\section*{Question}

\textbf{How much stress does a TiO$_2$ film pick up when it crystallises and gets thinner?}

I am working with a model of an amorphous TiO$_2$ layer on a thick wafer. The layer starts free of stress, and an anneal turns it into anatase with no loss of mass. My two thickness readings are made up, and both refer to room temperature: $h_0 = 100.0$~nm before the anneal and $h_1 = 99.0$~nm after it. I treat the crystallised layer as a pore-free, isotropic, linearly elastic solid with an assumed Young's modulus $E = 150$~GPa and an assumed Poisson ratio $\nu = 0.25$. For stress-free anatase I have the compiled room-temperature lattice constants $a = 3.7845$~\AA{} and $c = 9.5143$~\AA{} of the tetragonal cell (Horn 1972). I assume $n = 4$ formula units per cell, and I take atomic masses of 47.867~amu for Ti and 15.999~amu for O.

What is the stress after the anneal, and what was the density of the amorphous layer? The wafer stops the layer from changing its area, so it seems to me that the whole shrinkage has to go into the thickness, and that I can read the volume strain of crystallisation straight off the two thicknesses. Is that right?

\section*{Answer}

No. The two thicknesses give the volume change of the film \emph{as the wafer holds it}, which is the volume change of crystallisation plus the elastic expansion caused by the tension in the film. Your reading leads to a stress of 0.667~GPa, where the same model, solved correctly, gives 1.20~GPa.

\subsection*{Premises and notation}

The axes $x$ and $y$ lie in the plane of the film, and $z$ is its normal. Tension counts as positive. Strains are measured from the amorphous, stress-free state at room temperature, and the elasticity is worked to first order in them.

The \emph{free volume strain} $q$ is the fractional change of volume that a piece of the film would undergo on crystallising if it were cut loose from the wafer and carried no stress. Let $\rho_a$ and $\rho_c$ be the stress-free densities of the amorphous and the crystallised material. Mass is conserved, so
\begin{equation}
q = \frac{V_{\mathrm{free}} - V_0}{V_0} = \frac{\rho_a}{\rho_c} - 1 , \tag{1}
\end{equation}
and $q$ is negative for densification. The model has four further premises.

\begin{enumerate}
\item The free strain is small, uniform and isotropic, so a loose piece changes its length by the fraction $q/3$ in every direction.
\item The film is bonded to a substrate that is treated as rigid, is unchanged by the anneal, and is at the same temperature for both readings. The total in-plane strains are therefore $\varepsilon_{xx} = \varepsilon_{yy} = 0$.
\item The film is much wider than it is thick, the points considered are far from its edges, and its upper surface carries no load.
\item The film stays elastic: it does not flow, crack or detach. Its total strain is the free strain plus an elastic strain that obeys Hooke's law, with $E > 0$ and $-1 < \nu < 1/2$.
\end{enumerate}

The starting state carries no stress, so the elastic constants that enter are those of the crystallised film. Its biaxial, shear and bulk moduli are
\begin{equation}
M = \frac{E}{1-\nu}, \qquad G = \frac{E}{2(1+\nu)}, \qquad K = \frac{E}{3(1-2\nu)} , \tag{2}
\end{equation}
which come to $M = 200$~GPa, $G = 60$~GPa and $K = 100$~GPa. Every number below that rests on these assumed constants belongs to the model film. Your remaining data give the fractional thickness change $e$ and the stress-free density of anatase,
\begin{equation}
e = \varepsilon_{zz} = \frac{h_1 - h_0}{h_0}, \qquad \rho_c = \frac{n\,(m_{\mathrm{Ti}} + 2 m_{\mathrm{O}})}{a^2 c} , \tag{3}
\end{equation}
with the values $e = -1\,\%$ and $\rho_c = 3.89$~g/cm$^3$.

\subsection*{The wrong attempt}

\textbf{This attempt is wrong, and so are both of its results.} They carry the subscript w.

The volume of the film is its area $A$ times its thickness. The substrate fixes the area, so
\begin{equation}
\frac{\Delta V}{V_0} = \frac{\Delta A}{A_0} + \frac{\Delta h}{h_0} = e . \tag{W1}
\end{equation}
The attempt now argues that the volume changed because the film crystallised, and that this must therefore be the volume strain of crystallisation:
\begin{equation}
q_{\mathrm{w}} = \frac{\Delta V}{V_0} = e \qquad \text{(wrong)}. \tag{W2}
\end{equation}
A loose film would shrink by the linear strain $q/3$ along $x$ and $y$. The substrate stretches it back by the elastic strain $-q/3$ in both directions, which takes the biaxial stress
\begin{equation}
\sigma = -\frac{M q}{3} . \tag{W3}
\end{equation}
Putting (W2) into (W3) and into (1) gives
\begin{equation}
\sigma_{\mathrm{w}} = -\frac{M e}{3}, \qquad \rho_{a,\mathrm{w}} = \rho_c\,(1 + e) \qquad \text{(wrong)}. \tag{W4}
\end{equation}
The wrong answers are a tension of 0.667~GPa and an amorphous density of 3.85~g/cm$^3$. The stress has the right dimensions and the right sign, and the amorphous layer comes out less dense than the crystal, so none of these checks exposes the error.

\subsection*{The symptom: a load on the free surface}

The attempt has fixed every component of the strain, so Hooke's law fixes every component of the stress, including the one along $z$ that the attempt never examined. For an isotropic solid with an isotropic free strain the law reads
\begin{equation}
\sigma_{ij} = K\,(\varepsilon_{kk} - q)\,\delta_{ij} + 2G\left(\varepsilon_{ij} - \tfrac{1}{3}\,\varepsilon_{kk}\,\delta_{ij}\right), \tag{4}
\end{equation}
where $\varepsilon_{ij}$ is the total strain and repeated indices are summed. The free strain appears in the first term and drops out of the second, because it changes volume without changing shape. Our film has the principal strains $(0, 0, e)$, so the in-plane stress $\sigma = \sigma_{xx} = \sigma_{yy}$ and the normal stress are
\begin{equation}
\sigma = K\,(e - q) - \tfrac{2}{3}\,G e , \tag{5}
\end{equation}
\begin{equation}
\sigma_{zz} = K\,(e - q) + \tfrac{4}{3}\,G e . \tag{6}
\end{equation}

In a laterally uniform film, mechanical equilibrium requires $\partial\sigma_{zz}/\partial z = 0$. The upper surface carries no load, so $\sigma_{zz}$ must vanish through the whole thickness. With $q = e$, however, (6) gives $\sigma_{zz} = 4Ge/3 = -0.800$~GPa. \textbf{The state described by the attempt needs a pressure of 0.800~GPa on top of the film, and nothing is there to supply it.} If a piston did supply that pressure and were then lifted, the film would spring back to a greater thickness.

The attempt also contradicts itself in the plane. With $q = e$, (5) gives $\sigma = -2Ge/3 = 0.400$~GPa, whereas (W4) gave 0.667~GPa for the same film in the same state.

A limiting case shows the fault without any numbers. In a film with $\nu = 0$ an in-plane stress has no effect on the thickness. Such a film must thin by the same fraction whether it is held or loose, and that fraction is $q/3$. Line (W2) contains no $\nu$ and claims $e = q$ for this film too, which is three times as much.

\subsection*{The faulty line}

Line (W1) is geometry and is true: the actual volume of the held film changes by the fraction $e$. Line (W3) is true as well, and is recovered below. The faulty line is (W2), which equates the volume change of the held film with that of a loose one.

The difference between the two follows from the trace of the stress. Adding twice (5) to (6) gives the mean stress $\tfrac{1}{3}(2\sigma + \sigma_{zz}) = K\,(e - q)$, and with $\sigma_{zz} = 0$ this becomes
\begin{equation}
e = q + \theta, \qquad \theta = \frac{2}{3}\,\frac{\sigma}{K} = \frac{2(1-2\nu)}{E}\,\sigma . \tag{7}
\end{equation}
Here $\theta$ is the elastic volume strain. A film in biaxial tension has a positive mean stress $2\sigma/3$ and so occupies more volume than it would without stress. Line (W2) sets $\theta = 0$, which at finite $K$ means $\sigma = 0$, and the very next line computes a stress that is not zero. By (7), the attempt's own stress would expand the film by $\theta = 0.444\,\%$, to be compared with the whole measured shrinkage of $1\,\%$. The omitted term is proportional to $\sigma$ and hence of first order in $q$, so making the strains smaller does not reduce its relative size.

\subsection*{The mended derivation}

Keep $q$ and $e$ as separate quantities, and impose the two conditions that the film has to meet: no total strain in the plane, and no stress along the normal. With $\sigma_{zz} = 0$, each total strain is the free strain $q/3$ plus the elastic response to the biaxial stress:
\begin{equation}
\varepsilon_{xx} = \frac{q}{3} + \frac{1-\nu}{E}\,\sigma = 0, \qquad
\varepsilon_{zz} = \frac{q}{3} - \frac{2\nu}{E}\,\sigma = e . \tag{8}
\end{equation}
The first of these gives the stress,
\begin{equation}
\boxed{\;\sigma = -\frac{E}{1-\nu}\,\frac{q}{3} = -\frac{M q}{3}\;} \tag{9}
\end{equation}
which is tensile for a densifying film. Inserting it into the second gives the thickness change,
\begin{equation}
\boxed{\;e = \frac{q}{3} + \frac{2\nu}{1-\nu}\,\frac{q}{3} = \frac{q}{3}\,\frac{1+\nu}{1-\nu}\;} \tag{10}
\end{equation}
The first term is the free shrinkage along $z$, and the second is the Poisson contraction caused by the in-plane tension. Write the result as $e = fq$, with
\begin{equation}
f = \frac{1+\nu}{3(1-\nu)}, \qquad 1 - f = \frac{2(1-2\nu)}{3(1-\nu)} . \tag{11}
\end{equation}
Both expressions are positive for $-1 < \nu < 1/2$, so $0 < f < 1$. The share $f$ of the free volume strain shows up in the thickness, and the share $1 - f$ is cancelled by elastic expansion, $\theta = -(1-f)\,q$.

You know $e$ and want $q$ and $\sigma$, so invert (10) and use (9):
\begin{equation}
q = \frac{3(1-\nu)}{1+\nu}\,e, \qquad \sigma = -\frac{E}{1+\nu}\,e = -2Ge . \tag{12}
\end{equation}
The modulus that turns a thickness change into a stress is thus $2G$, where the attempt had $M/3$. Subtracting (6) from (5) confirms this, since it gives $\sigma - \sigma_{zz} = -2Ge$ for any $q$.

For your film $f = 0.556$, and the answers are
\begin{equation}
q = -1.80\,\%, \qquad \sigma = 1.20\ \mathrm{GPa}, \qquad \rho_a = \rho_c\,(1+q) = 3.82\ \mathrm{g/cm^3}. \tag{13}
\end{equation}
The thickness change is made up of $-0.600\,\%$ of free shrinkage and $-0.400\,\%$ of Poisson contraction. The volume change is made up of $-1.80\,\%$ from crystallisation and $+0.800\,\%$ of elastic expansion. Both sums return the reading $e = -1\,\%$. In (6) the two terms are now $+0.800$~GPa and $-0.800$~GPa, so the load on the free surface is gone.

The same steps cover a film that starts with a biaxial stress $\sigma_0$, with $q$ defined between the two stress-free volumes. If its biaxial modulus before the change is $M_0$, it starts with the in-plane elastic strain $\sigma_0/M_0$, to which the substrate adds $-q/3$. The stress then changes by
\begin{equation}
\Delta\sigma = M\left(\frac{\sigma_0}{M_0} - \frac{q}{3}\right) - \sigma_0 = -\frac{Mq}{3} + \left(\frac{M}{M_0} - 1\right)\sigma_0 . \tag{14}
\end{equation}
If the elastic constants stay the same, the last term vanishes and (8) holds with $\Delta\sigma$ in place of $\sigma$. Equations (9) and (10) therefore give the changes of stress and thickness when the film starts free of stress, and also when it starts stressed and keeps its elastic constants.

\subsection*{Why the film stops short of its free volume}

Treat $e$ as a variable that the film is free to choose at fixed $q$. The elastic energy per unit volume is half the sum of the principal stresses times the elastic strains $(-q/3,\,-q/3,\,e - q/3)$. With (5) and (6) it is
\begin{equation}
u(e) = \tfrac{1}{2}\,K\,(e - q)^2 + \tfrac{2}{3}\,G e^2 . \tag{15}
\end{equation}
The first term is the cost of departing from the free volume. The second is the cost of changing shape, since a cube that thins at fixed base becomes a flattened block. The choice $e = q$ removes the first term and pays the second in full. The derivative $du/de$ equals $\sigma_{zz}$ of (6), so the minimum of the energy is the state with an unloaded surface:
\begin{equation}
e = \frac{K}{K + \tfrac{4}{3}G}\,q = fq, \qquad u_{\min} = \frac{M q^2}{9} = \frac{\sigma^2}{M} . \tag{16}
\end{equation}
This is (10) again, by a second route. The state $e = q$ has the energy $2Gq^2/3 = u_{\min}/f$, which lies above the minimum. Your picture of the whole shrinkage going into the thickness is the limit $G/K \to 0$, that is $\nu \to 1/2$, in which a change of shape costs nothing compared with a change of volume.

\subsection*{The size of the error}

For a given thickness reading, (W2), (W4) and (12) give
\begin{equation}
\frac{q_{\mathrm{w}}}{q} = \frac{\sigma_{\mathrm{w}}}{\sigma} = f = \frac{1+\nu}{3(1-\nu)} . \tag{17}
\end{equation}
The ratio does not depend on $E$, on the thickness or on the amount of densification. In the table, each column uses its own $q$ and $\sigma$, and the thickness is taken as $h_0$, as first order in the strains allows.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Wrong & Mended & Ratio \\
\hline
Free volume strain $q$ (\%) & $-1$ & $-1.80$ & 0.556 \\
Stress $\sigma$ (GPa) & 0.667 & 1.20 & 0.556 \\
Force per unit width $\sigma h_0$ (N/m) & 66.7 & 120 & 0.556 \\
Energy per unit area $h_0\sigma^2/M$ (J/m$^2$) & 0.222 & 0.720 & 0.309 \\
Density gain $\rho_c - \rho_a$ (g/cm$^3$) & 0.039 & 0.070 & 0.556 \\
\hline
\end{tabular}
\end{center}

The attempt misses 44.4\,\% of the stress, or 0.533~GPa. The stored energy is quadratic in the stress, so its ratio is $f^2$ and the attempt misses 69.1\,\% of it. The amorphous density comes out too high by $\rho_c\theta = 0.031$~g/cm$^3$. The attempt has in effect given the stretched film the density of stress-free anatase, 3.89~g/cm$^3$, whereas on the wafer it has the density $\rho_a h_0/h_1 = 3.86$~g/cm$^3$.

Used in the other direction, the slip spoils the thickness. If you knew $q = -1.80\,\%$ from the two stress-free densities, (9) would give the right stress, but $e = q$ would predict a thickness loss of 1.80~nm in place of 1~nm. That is too large by the factor $1/f = 1.80$.

A different choice of Poisson ratio changes the size of the error without removing it. Since $df/d\nu = 2/[3(1-\nu)^2]$ is positive, $f$ rises steadily with $\nu$: it is $1/3$ at $\nu = 0$, $1/2$ at $\nu = 1/5$ and $2/3$ at $\nu = 1/3$, and it tends to 1 as $\nu \to 1/2$. For any $\nu$ between $1/5$ and $1/3$, the attempt misses between a third and a half of the stress.

The Poisson ratio $\nu$ runs from 0 towards $1/2$ in the figure, which shows the mended stress (12) and the wrong stress (W4) at fixed $E = 150$~GPa and $e = -1\,\%$. The mended stress falls from 1.50~GPa while the wrong one rises from 0.500~GPa, and at your assumed $\nu = 0.25$ they are still 0.533~GPa apart. They meet, at 1~GPa, only in the limit $\nu \to 1/2$, where tension no longer changes the volume of the film.

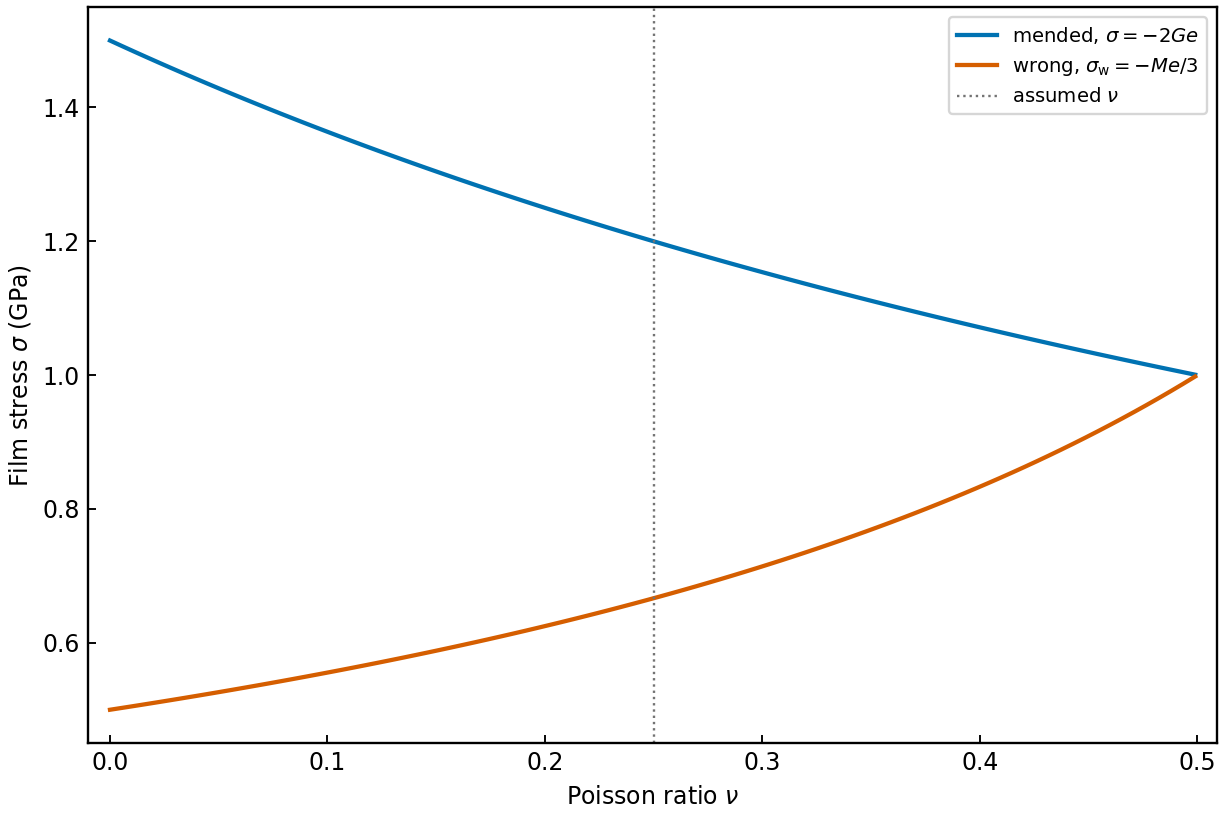

The two answers also predict different bowing of the wafer. Let the substrate now be a freely supported, isotropic elastic plate of thickness $h_s \gg h_0$ and biaxial modulus $M_s$, with $M h_0 \ll M_s h_s$ and with deflections small compared with $h_s$. Under these conditions Stoney's formula gives the curvature
\begin{equation}
\kappa = \frac{6\,\sigma h_0}{M_s h_s^2} , \tag{18}
\end{equation}
with the coated face concave for a tensile film. For an assumed $M_s = 180$~GPa and an assumed $h_s = 0.5$~mm, the radius $1/\kappa$ is 62.5~m, against 112.5~m from the wrong stress.

The same plate measures what was dropped by treating the substrate as rigid. Its coated face is strained by $-\sigma h_0/(M_s h_s)$ through uniform compression and by $-\kappa h_s/2$ through bending, in total $-4\sigma h_0/(M_s h_s)$. By (9) this is the fraction $4Mh_0/(M_s h_s) = 0.0889\,\%$ of the free linear strain $q/3$. The yielding of the substrate thus relieves less than a thousandth of the stress and cannot account for the gap between the two answers.

\subsection*{When the thickness change does equal $q$}

Now relax premise 4 and let the film flow at constant volume, while it stays uniform and attached. The flow adds a permanent strain $p$ along $x$ and along $y$, and $-2p$ along $z$. The conditions (8) become
\begin{equation}
\frac{q}{3} + p + \frac{\sigma}{M} = 0, \qquad e = \frac{q}{3} - 2p - \frac{2\nu}{E}\,\sigma . \tag{19}
\end{equation}
Eliminating $p$ gives $e = q + 2(1-2\nu)\sigma/E$, so the volume balance (7) holds for any amount of such flow. Let $r$ be the fraction of the elastic stress (9) that survives at room temperature, so that $\sigma = -rMq/3$, and assume that the flow does no more than relax this stress, so that $0 \le r \le 1$. Then (7) gives $e = q\,[1 - r(1-f)]$, and for a given thickness reading
\begin{equation}
q = \frac{e}{1 - r(1-f)}, \qquad \sigma = -\frac{Me}{3}\,\frac{r}{1 - r(1-f)} . \tag{20}
\end{equation}

At $r = 1$ these are the elastic results (12). At $r = 0$ they give $q = e$ together with $\sigma = 0$. The wrong attempt has therefore combined the thickness law of a fully relaxed film with the stress law of a film that has not relaxed at all. No value of $r$ reproduces both of its claims: $q = e$ needs $r = 0$, while $\sigma = -Me/3$ needs $r = 1/(2-f) = 0.692$, where $q = -1.44\,\%$.

For $e < 0$ both $\sigma$ and $-q$ in (20) rise steadily with $r$. Under the assumption $0 \le r \le 1$, your two thicknesses therefore place the stress of the model film between zero and 1.20~GPa, and the free shrinkage $-q$ between $1\,\%$ and $1.80\,\%$. A curvature reading settles both, because (18) then supplies $\sigma$, and (7) gives the free volume strain for any $r$ as
\begin{equation}
q = \frac{h_1 - h_0}{h_0} - \frac{2(1-2\nu)}{E}\,\sigma . \tag{21}
\end{equation}